# Bending stress in a column between sliding pads

**Lecturer:** A copper-wrapped solder column near the corner of a large ceramic package has height $h=$ 2.2 mm and diameter $d=$ 0.5 mm. The package and the board move its two pads sideways relative to each other by $\delta=$ 2000 nm. The pads do not rotate, and the column ends are clamped to them. How does the maximum bending stress respond if we change one thing at a time?

1. The height is doubled.
2. The diameter is increased by one fifth.
3. The column is replaced by one of solid copper.
4. The upper joint becomes a hinge, which passes on a sideways force but no bending moment.
5. The sideways force is prescribed instead of the slide.

Give the sign and a size by reasoning first, then calculate.

**Student:** Solder plus a copper wrap is two materials. Which stiffness do I use?

**Lecturer:** We replace them by a model: one homogeneous, isotropic, linear elastic column with an assumed Young's modulus $E=$ 30 GPa and an assumed Poisson ratio $\nu=$ 0.35. Its shear modulus is $G=E/[2(1+\nu)]$. Displacements are small, no axial force acts, and the slide does not depend on the column. The stresses we find belong to this model.

## The starting stress

**Student:** Then I need the stress before any change.

**Lecturer:** Measure $x$ upward from the lower pad. Let $w(x)$ be the sideways deflection and $\psi(x)$ the rotation of a cross-section. In Timoshenko beam theory the bending moment and the shear force are

$$M=EI\,\psi',\qquad V=\kappa GA\,(w'-\psi),$$

with $A=\pi d^2/4$, $I=\pi d^4/64$ and an assumed shear coefficient $\kappa=$ 0.9, which we keep throughout. No sideways load acts between the pads, so $V$ is constant and $M'=-V$. Clamping means $\psi(0)=\psi(h)=0$. Integrating twice gives

$$\psi=\frac{V}{2EI}\,x(h-x),\qquad M=V\left(\frac h2-x\right).$$

The moment has its largest magnitude, $Vh/2$, at the two pads.

**Student:** And the slide fixes $V$?

**Lecturer:** Yes. Integrate $w'=\psi+V/(\kappa GA)$ from pad to pad:

$$\delta=\frac{Vh^3}{12EI}+\frac{Vh}{\kappa GA}=\frac{Vh^3}{12EI}(1+P),\qquad P=\frac{12EI}{\kappa GAh^2}.$$

The bending stress at the surface has magnitude $|M|d/(2I)$, tensile on one side and compressive on the other. Its maximum is therefore

$$\sigma=\frac{Vhd}{4I}=\frac{3Ed\,\delta}{h^2(1+P)}.$$

For our round column, $I/A=d^2/16$ and $E/G=2(1+\nu)$ turn the shear correction into

$$P=\frac{3(1+\nu)}{2\kappa}\,\frac{d^2}{h^2}.$$

Here $P=$ 0.116 and $\sigma=$ 16.7 MPa.

**Student:** Why does shear compliance lower the bending stress? It looks like an extra deformation.

**Lecturer:** The total slide is fixed. Shear takes up part of it, and the share left for bending is $1/(1+P)$. Keep that share in mind; it settles the size of several answers.

## Change 1: twice the height

**Student:** A taller column has a longer lever arm. I'd predict a larger stress.

**Lecturer:** The lever arm multiplies a force. What happens to the force when the slide is held?

**Student:** The taller column is more compliant, so the force drops. In pure bending it drops as $1/h^3$, the arm grows as $h$, and the stress falls as $1/h^2$. So the factor is 1/4?

**Lecturer:** That would be the factor if the bending share stayed put. But $P$ falls to $P/4$, so the share rises from $1/(1+P)$ to $1/(1+P/4)$, which is still less than 1. The factor must lie between 1/4 and $(1+P)/4$, which is 0.279. Now calculate:

$$\frac{\sigma_1}{\sigma}=\frac14\,\frac{1+P}{1+P/4}=\frac{1+P}{4+P}.$$

**Student:** That gives 0.271, so the stress falls to 4.52 MPa. It is inside your bracket.

## Change 2: a thicker column

**Student:** Here I won't give in. A thicker column is stronger, so the stress goes down.

**Lecturer:** Hold the bending part of the slide fixed for a moment. Then the curvature at the pads is fixed too. Where is the surface of the thicker column?

**Student:** Farther from the neutral axis. So its strain is larger, in proportion to $d$. But the shear share also grows with $d$, and that pulls the other way.

**Lecturer:** Let the two compete. Since $\sigma\propto d/(1+P)$ and $P\propto d^2$,

$$\frac{d\ln\sigma}{d\ln d}=1-\frac{2P}{1+P}=\frac{1-P}{1+P}.$$

This exponent is positive as long as $P<1$, which holds for the old and the new diameter. The stress rises.

**Student:** By how much, before I calculate?

**Lecturer:** The exponent decreases as $P$ grows. Its starting value is 0.792 and its final value is 0.713. Raising 6/5 to these two powers brackets the factor between 1.14 and 1.16. The direct calculation uses the new correction $36P/25$:

$$\frac{\sigma_2}{\sigma}=\frac65\,\frac{1+P}{1+36P/25}.$$

**Student:** I get 1.15, or 19.1 MPa. So the thicker column does carry more stress.

## Change 3: solid copper

**Student:** Copper is stiffer than your model material, so the column should bend less.

**Lecturer:** Can it, if the pads still slide by the same $\delta$?

**Student:** No. The slide is imposed, so the strain is nearly imposed as well, and the stress should grow like $E$. Why only nearly?

**Lecturer:** Because the bending share depends on $P$. For an isotropic column $P$ contains $\nu$ but not $E$, so the share changes through the Poisson ratio alone. The prediction is an increase by the ratio of Young's moduli, corrected for the change in $\nu$.

**Student:** Then I need both constants for copper.

**Lecturer:** Compiled room-temperature values from Blaschke are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. They describe a single crystal. We model the column as a polycrystal without preferred orientation. A cubic crystal has the bulk modulus $K=(C_{11}+2C_{12})/3$ and two shear moduli: $C'=(C_{11}-C_{12})/2$ for two of the five independent shear strains, and $C_{44}$ for the other three. Uniform strain (Voigt) and uniform stress (Reuss) give

$$G_V=\frac{2C'+3C_{44}}5,\qquad \frac1{G_R}=\frac15\left(\frac2{C'}+\frac3{C_{44}}\right).$$

We take Hill's mean, $G_{Cu}=(G_V+G_R)/2$, as our model value. Isotropic elasticity then supplies

$$E_{Cu}=\frac{9KG_{Cu}}{3K+G_{Cu}},\qquad \nu_{Cu}=\frac{E_{Cu}}{2G_{Cu}}-1.$$

**Student:** So $E_{Cu}=$ 128 GPa and $\nu_{Cu}=$ 0.345. The ratio of Young's moduli is 4.2569. The Poisson ratio is lower than before, so $P$ falls, the bending share rises, and the factor must exceed that ratio.

**Lecturer:** Calculate it with $P_{Cu}=$ 0.11575 in place of $P=$ 0.11622:

$$\frac{\sigma_3}{\sigma}=\frac{E_{Cu}}E\,\frac{1+P}{1+P_{Cu}}.$$

**Student:** The factor is 4.2587, and the stress becomes 70.9 MPa.

**Lecturer:** That stress follows from the linear elastic premise, and the factor also rests on our assumed starting modulus.

## Change 4: a hinge at the top

**Student:** With a hinge, one end has no moment. The other end must carry everything, so its stress doubles.

**Lecturer:** You have held the force fixed again. Try a picture instead. Take a clamped column of height $2h$ whose pads slide by $2\delta$. What do you find at its middle?

**Student:** The moment is zero there. And by symmetry the middle has moved by half the slide, which is $\delta$.

**Lecturer:** So its lower half is exactly our hinged column: height $h$, slide $\delta$, no moment at the top. Stress is proportional to slide, so the factor is twice the one from change 1. Predict it.

**Student:** Twice 0.271 is 0.542. The stress falls.

**Lecturer:** Now check it without the picture. With $M(h)=0$ the moment is $M=V(h-x)$, and with $\psi(0)=0$ the rotation is $\psi=V(hx-x^2/2)/(EI)$. Integrating $w'$ gives

$$\delta=\frac{Vh^3}{3EI}\left(1+\frac P4\right).$$

The largest moment is $Vh$, at the lower pad, so

$$\sigma_4=\frac{Vhd}{2I}=\frac{3Ed\,\delta}{2h^2(1+P/4)},\qquad \frac{\sigma_4}{\sigma}=\frac{2(1+P)}{4+P}.$$

**Student:** That is 0.542 again, and 9.04 MPa.

## Change 5: a prescribed force

**Student:** My first guesses kept failing for the same reason. What if the force really is fixed?

**Lecturer:** Then hold $V$ at the value the original column carries. Switching the control changes nothing at first: same column, same force, same stress. The difference appears when you alter the column. For clamped ends that do not rotate,

$$\sigma=\frac{Vhd}{4I}=\frac{16Vh}{\pi d^3}.$$

Read off the responses before you put in numbers.

**Student:** Doubling the height doubles the stress, because now the lever arm counts in full. A thicker column has less stress, by the factor $(5/6)^3$. Copper changes nothing, since $E$ is absent. And the hinge doubles the stress, because the largest moment goes from $Vh/2$ to $Vh$.

**Lecturer:** Put both cases side by side. Each entry is the new stress divided by the original 16.7 MPa.

| Change to the column | Slide prescribed | Force prescribed |
|---|---:|---:|
| Height doubled | 0.271 | 2 |
| Diameter increased by one fifth | 1.15 | 0.579 |
| Solid copper | 4.26 | 1 |
| Hinge at the top | 0.542 | 2 |

**Student:** So for the height, the diameter and the hinge, even the sign of the response flips. For copper, a rise turns into no response at all.

**Lecturer:** And that gives you the order of reasoning. First ask what the surroundings prescribe. With a prescribed slide, follow the curvature and the bending share. With a prescribed force, follow the lever arm and the section.

With the slide prescribed, the maximum bending stress rises as the column gets thicker, whereas with the force prescribed it falls. Both curves are for clamped ends, $h=$ 2.2 mm and our original model material; one holds $\delta=$ 2000 nm, the other $V=$ 0.186 N. They cross at the original diameter, where the two controls describe the same loaded column.

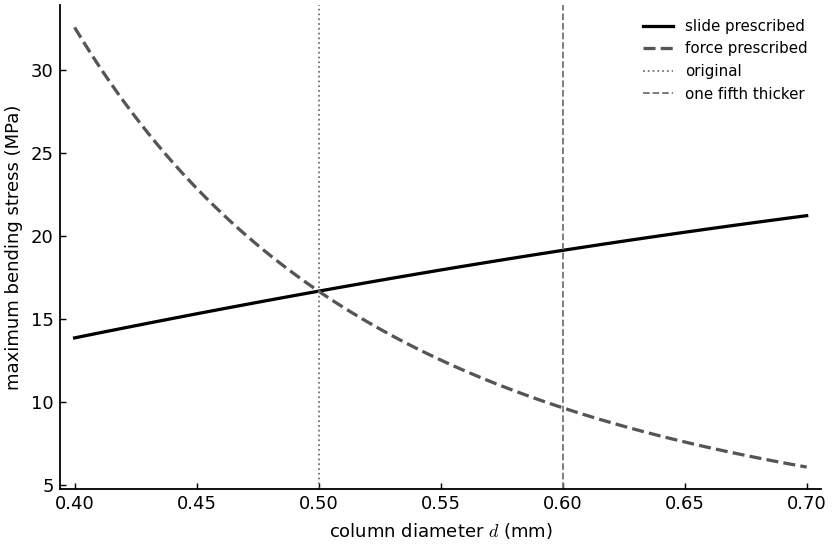

